## Appendix: Two gaps and one floating ring as the smallest multi-ring contact structure

A metal disc, one floating metal ring and an outer metal field, separated by two gaps, contain every kind of piece that occurs in a concentric structure of a central disc, floating rings and an unbounded outer field, separated by $N\ge2$ gaps. Their series resistance has a closed form, and the sum rule for many rings is its leading term.

### Premises and conventions

The layout is that of NiGe rings on a p+ Ge layer. All electrical parameters below are assumed, so the numerical results belong to the model.

- The doped layer is a thin sheet, insulated from below, with the same sheet resistance $R_{sh}$ under the metal and in the gaps.
- The interface has the contact resistivity $\rho_c$. The transfer length is $L_T=\sqrt{\rho_c/R_{sh}}$.
- Each metal piece is an equipotential, so the metal terms of the series resistance are zero.
- The current $I$ enters at the disc, flows radially outward and leaves at the outer field, which extends to infinity. The ring has no terminal.
- Leads and probes have the total resistance $R_{ext}$ in series with the structure.

Gap $i$ runs from $r_i$ to $r_i+s$. The ring lies between $r_1+s$ and $r_2=r_1+s+w$. In units of $L_T$ the four metal edges are

$$\xi=\frac{r_1}{L_T},\quad \alpha=\frac{r_1+s}{L_T},\quad \beta=\frac{r_2}{L_T},\quad \delta=\frac{r_2+s}{L_T}.$$

### Closed solution

Let $V(r)$ be the sheet potential, $V_m$ the potential of the metal above it, and $u=V-V_m$. The outward sheet current is $I_s=-(2\pi r/R_{sh})\,dV/dr$, and the loss to the metal is $dI_s/dr=-2\pi r u/\rho_c$. With $x=r/L_T$ these combine to

$$\frac1x\frac{d}{dx}\left(x\frac{du}{dx}\right)=u ,$$

whose solutions are the modified Bessel functions $I_0(x)$ and $K_0(x)$. Below, $J=IR_{sh}/2\pi$.

**Gaps.** Here $I_s=I$, and integration of $dr/r$ gives a voltage drop $J\ln(1+s/r_i)$.

**Disc.** Regularity at the centre leaves $u=-A\,I_0(x)$. The condition $I_s=I$ at the edge gives $A=J/[\xi I_1(\xi)]$. The drop from metal to sheet edge is therefore $J\,I_0(\xi)/[\xi I_1(\xi)]$.

**Outer field.** Decay at infinity leaves $u=B\,K_0(x)$, and the same condition at $\delta$ gives the drop $J\,K_0(\delta)/[\delta K_1(\delta)]$.

**Floating ring.** The ring carries no net current to a terminal, so $I_s=I$ at both of its edges. With $u=A\,I_0(x)+B\,K_0(x)$ this means

$$A I_1(\alpha)-B K_1(\alpha)=-\frac J\alpha,\qquad A I_1(\beta)-B K_1(\beta)=-\frac J\beta .$$

Solving for $A$ and $B$, and using $I_0(x)K_1(x)+I_1(x)K_0(x)=1/x$, one finds $u(\alpha)-u(\beta)=J\,M(\alpha,\beta)$ with

$$M=\frac{1}{D}\left[\frac P\alpha+\frac Q\beta-\frac{2}{\alpha\beta}\right],$$

$$P=I_0(\alpha)K_1(\beta)+K_0(\alpha)I_1(\beta),\quad Q=I_0(\beta)K_1(\alpha)+K_0(\beta)I_1(\alpha),$$

$$D=I_1(\beta)K_1(\alpha)-I_1(\alpha)K_1(\beta).$$

The ring's potential cancels from this drop. All pieces carry the same current, so their drops add:

$$R=R_{ext}+\frac{R_{sh}}{2\pi}\left[\ln\frac{\alpha}{\xi}+\ln\frac{\delta}{\beta}+\frac{I_0(\xi)}{\xi I_1(\xi)}+M(\alpha,\beta)+\frac{K_0(\delta)}{\delta K_1(\delta)}\right].$$

### From the model to the general statement

For $w\gg L_T$ the products that contain $K_0(\beta)$ or $K_1(\beta)$ without a growing partner drop out, as does the term $2/(\alpha\beta D)$. The ring then splits into two independent edges:

$$M\to\frac{K_0(\alpha)}{\alpha K_1(\alpha)}+\frac{I_0(\beta)}{\beta I_1(\beta)} .$$

For large $x$, inserting a power series in $1/x$ into the first-order equations obeyed by the two ratios gives

$$\frac{I_0(x)}{I_1(x)}=1+\frac1{2x}+\frac3{8x^2}+\dots,\qquad \frac{K_0(x)}{K_1(x)}=1-\frac1{2x}+\frac3{8x^2}+\dots$$

To leading order each edge at radius $r$ contributes $L_T/r$. A structure with $N$ gaps has $N-1$ floating rings, each with its own drop $J\,M$, and the same limits give

$$R\simeq R_{ext}+\frac{R_{sh}}{2\pi}\sum_{i=1}^{N}\left[\ln\left(1+\frac{s}{r_i}\right)+\frac{L_T}{r_i}+\frac{L_T}{r_i+s}\right].$$

This holds for $r_i\gg L_T$ and metal widths much larger than $L_T$. The next terms inside the sum are

$$\frac{L_T^2}{2}\left[\frac1{r_i^2}-\frac1{(r_i+s)^2}\right]+\frac{3L_T^3}{8}\left[\frac1{r_i^3}+\frac1{(r_i+s)^3}\right].$$

The quadratic parts from the two sides of a gap have opposite signs and partly cancel.

The width condition can be read from $M$ as well. For $\alpha\to\infty$ at fixed $w/L_T$, the leading Bessel asymptotics give $P,Q\to\cosh(w/L_T)/\sqrt{\alpha\beta}$ and $D\to\sinh(w/L_T)/\sqrt{\alpha\beta}$, hence

$$\alpha M\to 2\tanh\frac{w}{2L_T}.$$

In this limit a ring of width $2L_T$ contributes the fraction 0.762 of the wide-ring value.

A ring narrower than $L_T$ contributes much less than the sum rule assigns to it, and at small $\alpha$ even a wide ring stays below that value. The curves show $M$ divided by its sum-rule value $1/\alpha+1/\beta$ as a function of $w/L_T$, with the inner edge fixed at $\alpha$ = 2 and 5 and in the limit $\alpha\to\infty$.

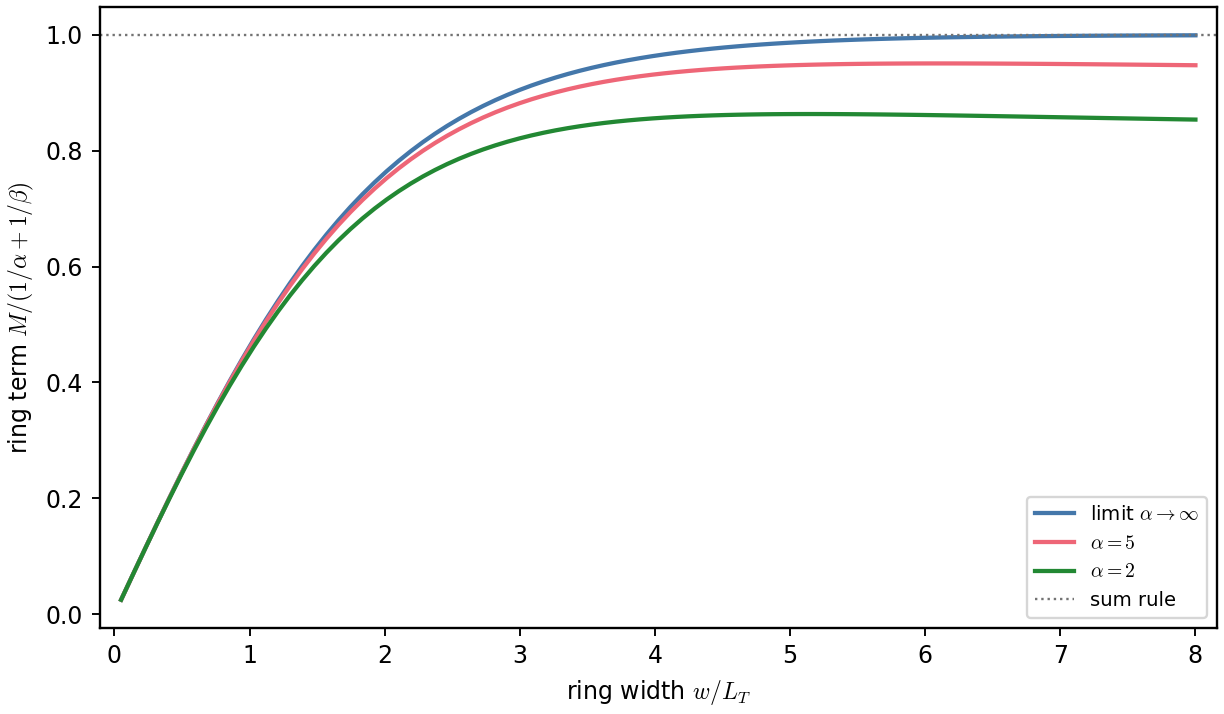

### Numbers

The layout has $r_1$ = 10 µm, $s$ = 2 µm and $w$ = 5 µm. The assumed parameters are $R_{sh}$ = 100 Ω per square, $\rho_c$ = 10⁻⁷ Ω cm² and $R_{ext}$ = 0.5 Ω. They give $L_T$ = 0.3162 µm, $r_1/L_T$ = 31.6 and $w/L_T$ = 15.8.

| Piece | Closed solution (Ω) | Sum rule (Ω) |
|---|---|---|
| Both gaps, sheet | 4.6719 | 4.6719 |
| Disc edge | 0.51144 | 0.50329 |
| Ring, both edges | 0.71284 | 0.71546 |
| Outer field edge | 0.26271 | 0.26489 |
| Structure without leads | 6.1589 | 6.1556 |

The closed solution exceeds the sum rule by 0.054 percent. If $R_{sh}$ is known and $R_{ext}$ has been subtracted, inverting the sum rule on the closed solution returns 0.3169 µm for the transfer length. The resulting contact resistivity $R_{sh}L_T^2$ is too large by 0.45 percent.

### Contact signal and lead resistance

Define $S_N=\sum_{i=1}^{N}[1/r_i+1/(r_i+s)]$. The contact signal is $R_{sh}L_TS_N/2\pi$ and grows with every gap, while $R_{ext}$ enters once. If $R_{ext}$ is left in the reading, inversion of the sum rule yields

$$L_{app}=L_T+\frac{2\pi R_{ext}}{R_{sh}S_N}.$$

The comparison below takes readings that obey the sum rule and the same $R_{ext}$ for both structures. The one-gap structure keeps the disc and the first gap, and its outer field begins at $r_1+s$.

| Structure | Contact signal (Ω) | $R_{ext}$ / contact signal | $L_{app}$ (µm) | $R_{sh}L_{app}^2/\rho_c$ |
|---|---|---|---|---|
| One gap | 0.923 | 0.542 | 0.488 | 2.38 |
| Two gaps | 1.48 | 0.337 | 0.423 | 1.79 |

The second gap raises the contact signal by the factor 1.61 and lowers the relative weight of the leads by the same factor. The factor is below 2 because the second gap lies at larger radii, where each edge contributes less.